\section*{Noise cancelling with capacitance at the input node}

\subsection*{Model}

A source $v_S$ of resistance $R_S$ drives node X, the gate of a common-source matching transistor M1 of transconductance $g_m$. A resistor $R$ joins X to the drain of M1, node Y. The auxiliary amplifier consists of a common-source transistor M2 with its gate at X and a source follower M3 with its gate at Y. The drain of M2 and the source of M3 form the output node. Current balance there gives
\begin{equation}
v_o = v_Y - A\,v_X + e_a, \qquad A=\frac{g_{m2}}{g_{m3}},
\label{eq:out}
\end{equation}
where $e_a$ is the net noise current that M2 and M3 feed into that node, divided by $g_{m3}$.

Premises:
\begin{itemize}
\item Signals are small, with phasors varying as $e^{j\omega t}$ and $\omega=2\pi f$. Spectral densities are one-sided.
\item Each transistor is a real transconductance with white channel noise, of density $4kT\gamma$ times that transconductance. The factor $\gamma$ is common to all three.
\item $R_S$ and $R$ have thermal noise at the same temperature $T$. The five noise sources are mutually uncorrelated.
\item Bias current sources are ideal and noiseless, and the output is unloaded.
\item The model has one capacitance, a constant $C$ from X to ground.
\end{itemize}
The noise current $i_n$ of M1 (drain to source), the series noise voltage $e_R$ of $R$, and $e_a$ then have the densities
\begin{equation}
S_n=4kT\gamma g_m,\qquad S_R=4kTR,\qquad
S_a=4kT\gamma\,\frac{g_{m2}+g_{m3}}{g_{m3}^2}=4kT\gamma\,\frac{A(A+1)}{g_{m2}}.
\label{eq:dens}
\end{equation}
The noise factor $F$ is the total output noise density divided by the part due to $R_S$. The noise figure is $\mathrm{NF}=10\log_{10}F$. Abbreviate
\begin{equation}
r=\frac{R}{R_S},\qquad m=g_{m2}R_S,\qquad
u=\frac{\omega R_SC}{2}=\frac{f}{f_0},\qquad f_0=\frac{1}{\pi R_SC}.
\end{equation}
The assumption under examination is $C=0$.

\subsection*{Where the assumption enters}

Let $i_R=(v_X-v_Y+e_R)/R$ be the current from X to Y. The balances at X and at Y are
\begin{equation}
\frac{v_S-v_X}{R_S}=j\omega C\,v_X+i_R,\qquad i_R=g_mv_X+i_n .
\label{eq:kcl}
\end{equation}
Inserting the definition of $i_R$ into the first gives
\begin{equation}
v_Y=(1+r+2jru)\,v_X-r\,v_S+e_R .
\label{eq:vy}
\end{equation}
Eliminating $i_R$ between the two gives
\begin{equation}
v_X=\frac{v_S-R_Si_n}{1+g_mR_S+2ju}.
\label{eq:vx}
\end{equation}
For the noise of M1 alone, set $v_S=e_R=0$ in \eqref{eq:vy}:
\begin{equation}
\left.\frac{v_Y}{v_X}\right|_{i_n}=1+\frac{R}{R_S}+j\omega RC .
\label{eq:ratio}
\end{equation}
This ratio follows from the balance at X alone. It is therefore independent of $g_m$ and of any admittance from Y to ground. By \eqref{eq:out}, $i_n$ disappears from the output when $A$ equals this ratio. Since $A$ is real, cancellation requires $\omega C=0$. The assumption enters here: it makes the divider from Y through X to ground purely resistive.

\subsection*{The result for $C=0$}

By \eqref{eq:kcl} the input admittance is $g_m+j\omega C$. For $C=0$, matching and cancellation thus require
\begin{equation}
g_mR_S=1,\qquad A=1+\frac{R}{R_S}.
\label{eq:design}
\end{equation}
The signal obeys $v_X=v_S/2$ and $v_Y=(1-r)v_X$, so the two paths add to $v_o=-2r\,v_X$. With noise included,
\begin{equation}
v_o=-r\,v_S+e_R+e_a .
\end{equation}
Divide $S_R$ and $S_a$ by the source contribution $4kTR_Sr^2$:
\begin{equation}
F_0=1+\frac{R_S}{R}+\frac{b}{m},\qquad
b=\gamma\left(1+\frac1r\right)\left(1+\frac2r\right).
\label{eq:F0}
\end{equation}
The second term is the noise of $R$, and the third is that of the auxiliary amplifier.

\subsection*{The correction for $C\neq0$}

Keep the design \eqref{eq:design}. Equations \eqref{eq:out} and \eqref{eq:vy} leave a remainder proportional to $v_X$:
\begin{equation}
v_o=2jru\,v_X-r\,v_S+e_R+e_a .
\end{equation}
Insert $v_X=(v_S-R_Si_n)/[2(1+ju)]$ from \eqref{eq:vx}:
\begin{equation}
v_o=-\frac{r}{1+ju}\,\bigl(v_S+ju\,R_Si_n\bigr)+e_R+e_a .
\label{eq:vo}
\end{equation}
The signal gain acquires a pole at $f_0$, and $i_n$ reaches the output at first order in $u$. Dividing by the signal gain refers the noise to the source:
\begin{equation}
v_{\mathrm{eq}}=ju\,R_Si_n-\frac{1+ju}{r}\,(e_R+e_a).
\end{equation}
The sources are uncorrelated, so their densities add. With $R_S^2S_n/(4kTR_S)=\gamma$,
\begin{equation}
F=1+\gamma u^2+(1+u^2)(F_0-1),
\end{equation}
that is,
\begin{equation}
\boxed{\;\Delta F=F-F_0=(\gamma+F_0-1)\,(\pi fR_SC)^2\;}
\label{eq:dF}
\end{equation}
No expansion in $u$ was made. Under the listed premises and \eqref{eq:design}, this quadratic term is the whole correction. It has two parts:
\begin{itemize}
\item $\gamma u^2$ is the uncancelled noise of M1.
\item $(F_0-1)u^2$ arises because the signal gain falls while $e_R$ and $e_a$ reach the output unchanged.
\end{itemize}

The same capacitance spoils the match. The input reflection coefficient referred to $R_S$ is
\begin{equation}
\Gamma=\frac{1-(1+2ju)}{1+(1+2ju)}=-\frac{ju}{1+ju},
\end{equation}
so that
\begin{equation}
\Delta F=(\gamma+F_0-1)\,\frac{|\Gamma|^2}{1-|\Gamma|^2}.
\end{equation}
For given $\gamma$ and $F_0$, a bound on the reflection is thus a bound on the correction.

\subsection*{Retuning a real gain}

Set $A=1+r+r\delta$ with real $\delta\neq-2$, keeping $g_mR_S=1$. The same substitution gives
\begin{equation}
v_o=-\frac{r}{2(1+ju)}\,\bigl[(2+\delta)\,v_S+(2ju-\delta)\,R_Si_n\bigr]+e_R+e_a .
\end{equation}
The contribution of M1 to $F$ becomes
\begin{equation}
E_1=\gamma\,\frac{4u^2+\delta^2}{(2+\delta)^2}
=\frac{\gamma}{1+u^2}\left[u^2+\frac{(\delta-2u^2)^2}{(2+\delta)^2}\right].
\label{eq:E1}
\end{equation}
Its least value is $\gamma u^2/(1+u^2)$, reached at $\delta=2u^2$. This lies below $\gamma u^2$ by $\gamma u^4/(1+u^2)$. Retuning therefore leaves the leak of M1 unchanged at order $u^2$: the error $2ju$ is in quadrature with the adjustment $\delta$.

\subsection*{Size in a wideband CMOS amplifier}

Take a model of a 0.25~$\mu$m CMOS amplifier for the band from 10~MHz to 1.6~GHz. Assume $R_S=50\,\Omega$, $R=400\,\Omega$, $\gamma=1.2$ and $g_{m2}=150$~mS. Then \eqref{eq:design} and \eqref{eq:F0} give $g_m=20$~mS, $A=9$ and
\begin{equation}
F_0=1+0.125+0.225=1.350,\qquad \mathrm{NF}_0=1.30\ \mathrm{dB}.
\end{equation}
Let $C$ consist of a fixed pad and wiring part $C_p$ and the gate--source capacitances of M1 and M2. Write each of the latter as the transconductance divided by $2\pi f_T$:
\begin{equation}
C=C_p+\frac{g_m+g_{m2}}{2\pi f_T}.
\label{eq:C}
\end{equation}
The assumed values $C_p=0.3$~pF and $f_T=20$~GHz give $C=1.65$~pF and $f_0=3.85$~GHz. All numbers in this section and the next belong to this model.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ (GHz) & $u$ & $\gamma u^2$ & $(F_0-1)u^2$ & $F$ & NF (dB)\\
\hline
0.01 & 0.003 & 0 & 0 & 1.350 & 1.30\\
0.40 & 0.104 & 0.013 & 0.004 & 1.367 & 1.36\\
0.80 & 0.208 & 0.052 & 0.015 & 1.417 & 1.51\\
1.60 & 0.415 & 0.207 & 0.060 & 1.617 & 2.09\\
\hline
\end{tabular}
\end{center}

At the lower band edge $\Delta F=0.000010$. The noise figure stays within 0.1~dB of $\mathrm{NF}_0$ up to 549~MHz. At the upper edge $\Delta F=0.267$, a rise of 0.79~dB, with $|\Gamma|=0.38$. There the correction exceeds the term $R_S/R$ that \eqref{eq:F0} retains, and it amounts to 76\% of $F_0-1$.

The leak of M1 supplies the fraction $\gamma/(\gamma+F_0-1)$ of $\Delta F$, here 77\% at every frequency. At the upper edge the best real $A$ lowers $E_1$ from 0.207 to 0.177. With $A=0$ and $C$ kept at 1.65~pF, \eqref{eq:E1} gives $E_1=3.07$ at that frequency. At equal $C$, the design \eqref{eq:design} thus still removes 93\% of the contribution of M1 to $F$.

The noise figure is plotted across the band for $C=1.65$ pF and $g_{m2}=150$ mS under the design \eqref{eq:design}, once with the full correction $\Delta F$ and once with only the leak $\gamma u^2$ of M1. The full result rises 0.1 dB above the flat $C=0$ value of 1.30 dB at 0.549 GHz and reaches 2.09 dB at the upper edge. The leak accounts for most of the rise, and the gap between the two rising curves is due to the falling signal gain.

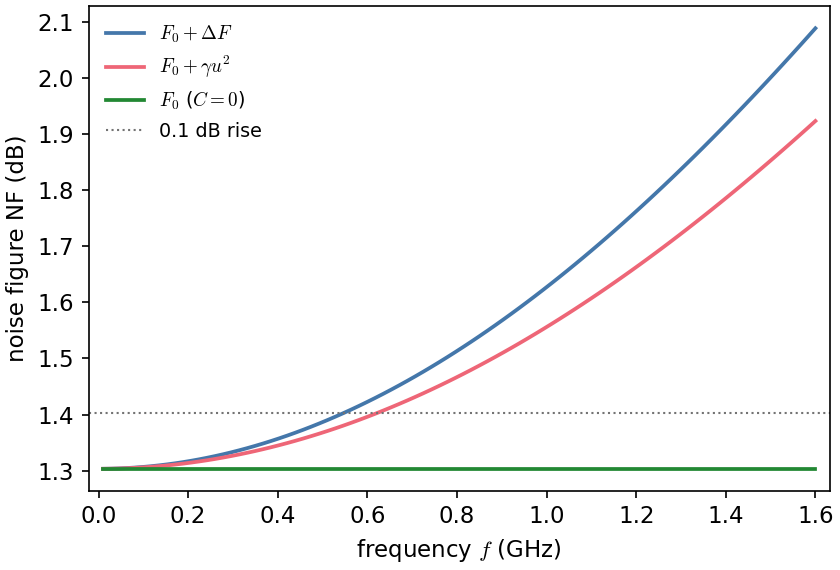

\subsection*{Consequence for the auxiliary amplifier}

For $C=0$, \eqref{eq:F0} falls monotonically as $m$ grows at fixed $A$. With \eqref{eq:C}, a larger $m$ also raises $u$:
\begin{equation}
u=u_0+\kappa m,\qquad \kappa=\frac{f}{2f_T},\qquad u_0=\pi fR_SC_p+\kappa .
\end{equation}
With $a=\gamma+1/r$, equation \eqref{eq:dF} becomes
\begin{equation}
F=1-\gamma+\bigl[1+(u_0+\kappa m)^2\bigr]\left(a+\frac bm\right).
\end{equation}
Setting $dF/dm=0$ gives
\begin{equation}
2a\kappa^2m^3+\kappa\,(2au_0+b\kappa)\,m^2=b\,(1+u_0^2).
\end{equation}
The left side rises monotonically from zero without bound, so there is one positive root. It is the minimum, because $F$ diverges both as $m\to0$ and as $m\to\infty$.

At 1.6~GHz the root is $m=6.38$, or $g_{m2}=128$~mS, with $\mathrm{NF}=2.06$~dB. Doubling $g_{m2}$ from the assumed 150~mS lowers $\mathrm{NF}_0$ from 1.30 to 0.93~dB, but raises the noise figure at the upper band edge from 2.09 to 2.95~dB.